Slow electrons in a resist film scatter elastically and isotropically with mean free path $\lambda$, and are trapped with mean path $\ell$. Linear transport theory gives densities varying as $e^{\pm x/\nu}$ with depth $x$. Both $x$ and $\nu$ are counted in total mean free paths, $\Lambda=\lambda\ell/(\lambda+\ell)$. A mode is allowed where $F(\nu^2)$, the average of $\mu^2/(\nu^2-\mu^2)$ over inward direction cosines $\mu$, equals $(1-c)/c=\lambda/\ell$, with $c$ the scattering probability per collision.

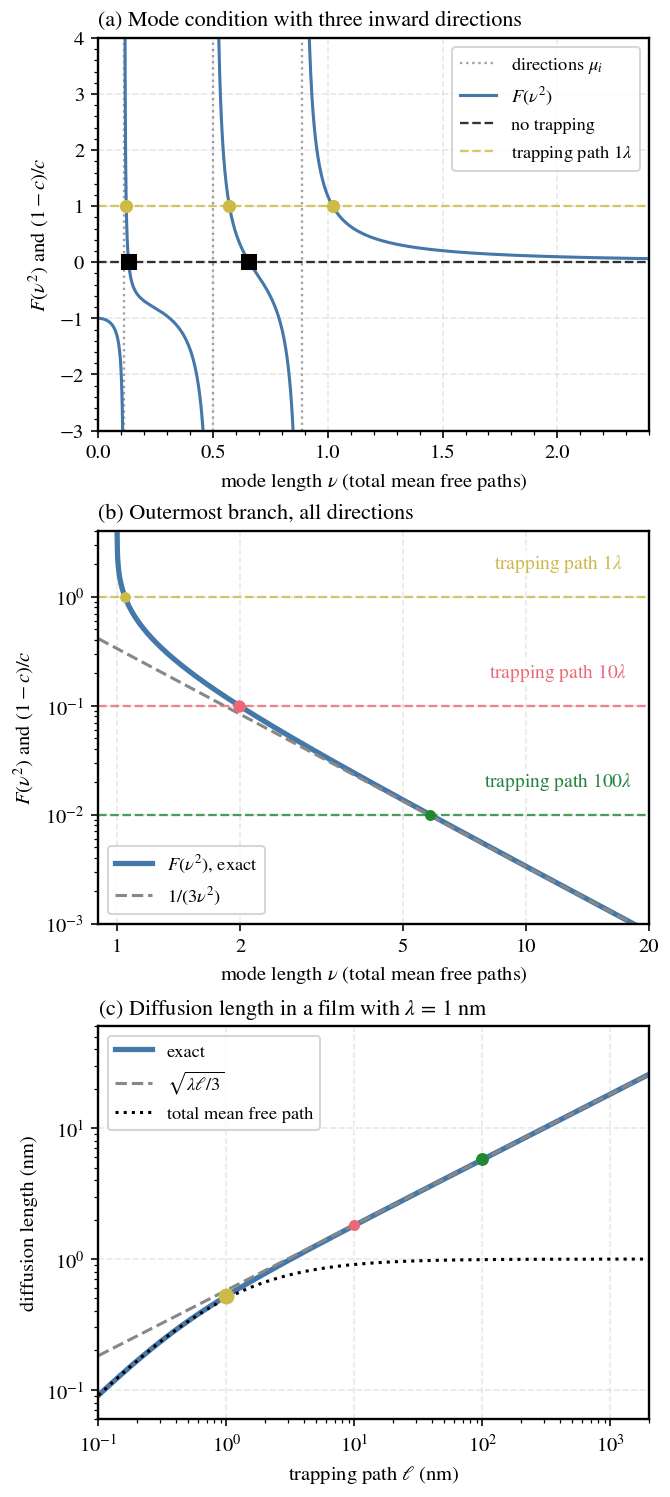

**Panel (a), right of the last dotted line.** Count the squares, then the yellow dots. The extra dot is the diffusion mode. Lower the yellow line towards zero and this dot runs off to the right without limit, while the other two stop at the squares. Weak trapping therefore sets one long length and leaves the surface modes almost alone.

**Panel (b), salmon line.** Follow it from the grey dashed line to the blue curve. The horizontal gap is the error of the leading law $\nu=\sqrt{\ell/3\lambda}$, about 8%. The next term of $F$, $1/(5\nu^4)$, accounts for it:

$$\nu\simeq\sqrt{\frac{\ell}{3\lambda}}\left(1+0.9\,\frac{\lambda}{\ell}\right).$$

**Panel (c), salmon dot.** This is the same mode in nanometres, and the gap has all but closed. The diffusion length is $L=\nu\Lambda$, and trapping also shortens $\Lambda$, by the factor $1/(1+\lambda/\ell)$. The two corrections nearly cancel:

$$L\simeq\sqrt{\frac{\lambda\ell}{3}}\left(1-0.1\,\frac{\lambda}{\ell}\right).$$

The square-root law owes its long reach to this cancellation of $0.9$ against $1$.

**Panel (c), yellow dot.** Here trapping is as frequent as scattering, yet the grey line is only about a tenth too high. Further left, the blue curve leaves the square root and joins the dotted one. There $L$ approaches $\Lambda$, which itself tends to $\ell$, so scattering hardly matters.

**Panel (c), blue curve at height 4: a new film.** With constant $\lambda$ and $\ell$, the problem has no other length, so both axes can be read in units of $\lambda$. Suppose $\lambda=2.5$ nm and the diffusion length is to be 10 nm. Go across from 4 to the blue curve, read the abscissa below, and multiply it by 2.5 nm. The trapping path needed is close to 120 nm. Doubling $\lambda$ at that same $\ell$ lengthens $L$ by $\sqrt2$, to about 14 nm; the new point is still on the straight part of the curve.

The recipe leaves out the field of the trapped charge, so it holds for exposures too short to build up that field, or for films in which the charge is removed or neutralized.